An electron is bound to a bare point nucleus with $Z=80$. We squeeze it through a sequence of trial states, which is a calculation and not a motion in time. Its large radial component is $f$, and its small one is restricted to $g=tf$, with one number $t$ for all radii. The variable $x$ is the mean of $1/r$, so moving right means contracting.

At every $x$ the Dirac mean energy has two stationary values with respect to $t$: a maximum $E_+$ and a minimum $E_-$. The electron is led along $E_+$, with $t$ readjusted on the way. At three stages we stop, freeze $t$, and let the electron change its size in whichever direction lowers its energy.

Using only the shapes of the three coloured lines in panel (b), assign these fates to the stages:

- **A.** It contracts without limit.
- **B.** It spreads without limit.
- **C.** It has no preferred size.

Then decide which frozen ratio belongs to the exact ground state. You may use one fact: for a point nucleus, that state has a constant $g/f$.

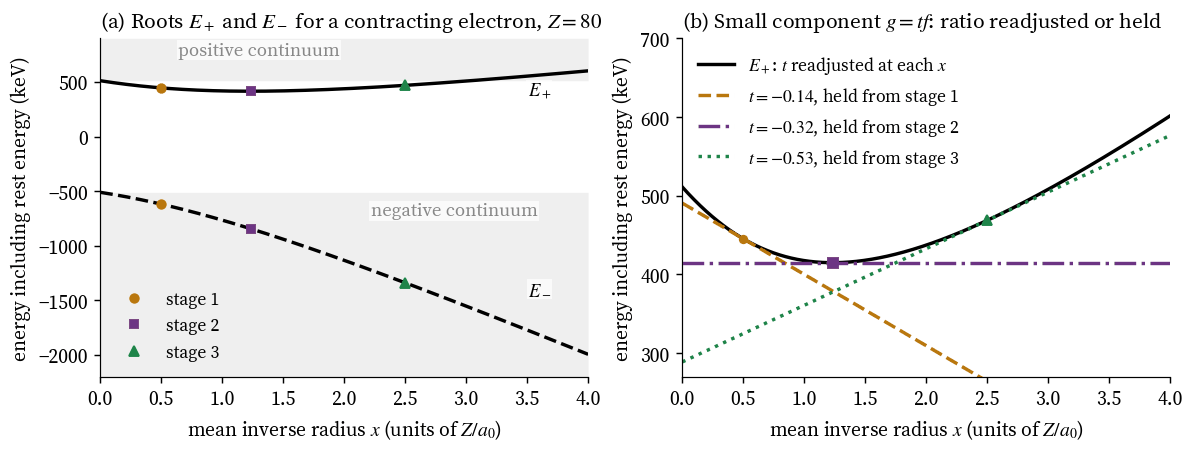

**The fates.** With $t$ frozen, the energy is linear in $x$, so the sign of the slope settles everything. The orange line descends to the right: stage 1 is A. The green line descends to the left: stage 3 is B. The purple line is level: stage 2 is C. No frozen ratio gives the electron a preferred finite radius. The valley in the black curve exists because $t$ is readjusted as the electron contracts.

**The exact ratio.** An exact bound state is stationary under every small allowed change, including a uniform rescaling of both components. Rescaling changes $x$ but leaves $t$ alone, so it moves the state along one of the straight lines. A straight line can be stationary at a point only if it is level everywhere. The exact ratio is therefore the purple one, and the height of its line is the ground-state energy.

**What balances at stage 2.** Two terms contribute to each slope. With $Z\alpha=0.584$ and a rest energy of 511 keV, nuclear attraction contributes $-(0.584)^2\times511\approx-174$ keV per unit of $x$. The coupling between the components contributes

$$+\frac{2|t|}{1+t^2}\times0.584\times511\ \text{keV}.$$

For $|t|=0.14$ this is about 82 keV, too little to stop the contraction. For $|t|=0.32$ it is about 173 keV, which cancels the attraction within the rounding of $t$. For $|t|=0.53$ it is about 247 keV, and the electron is pushed outwards.

Once these terms cancel, only the rest-energy term is left. The small component carries the weight $t^2/(1+t^2)\approx0.093$ and counts negatively, so the total energy is $1-2(0.093)\approx0.81$ of the rest energy. Check that against the height of the purple line. The binding energy of this strongly attracted electron can thus be found from the weight of its small component alone.

**Where the other two end.** Follow the green line to the left edge. The attraction and the coupling both vanish there, yet the energy lies well below the purple level. The electron has spread out while keeping a small component suited to a compact state, with a weight of about 22%. Its low energy is the price of that mismatch, not a sign of stronger binding.

The orange line leaves the frame at the bottom. It starts near 490 keV and loses about 90 keV per unit of $x$, so it reaches $-511$ keV, the edge of the negative continuum, at

$$x\approx\frac{490+511}{90}\approx11.$$

A ratio that was the best choice for a diffuse electron thus leads to collapse when it is kept during contraction.

**A faster way down.** Now let $t$ seek the lowest energy too. In panel (a), the electron drops from each marker on the solid curve to its partner of the same colour on the dashed one. Compare the three vertical distances: the fall grows as the electron becomes more compact, and the dashed curve keeps descending. The safe procedure is to choose $t$ for the highest energy at each size, and only then to choose the size for the lowest.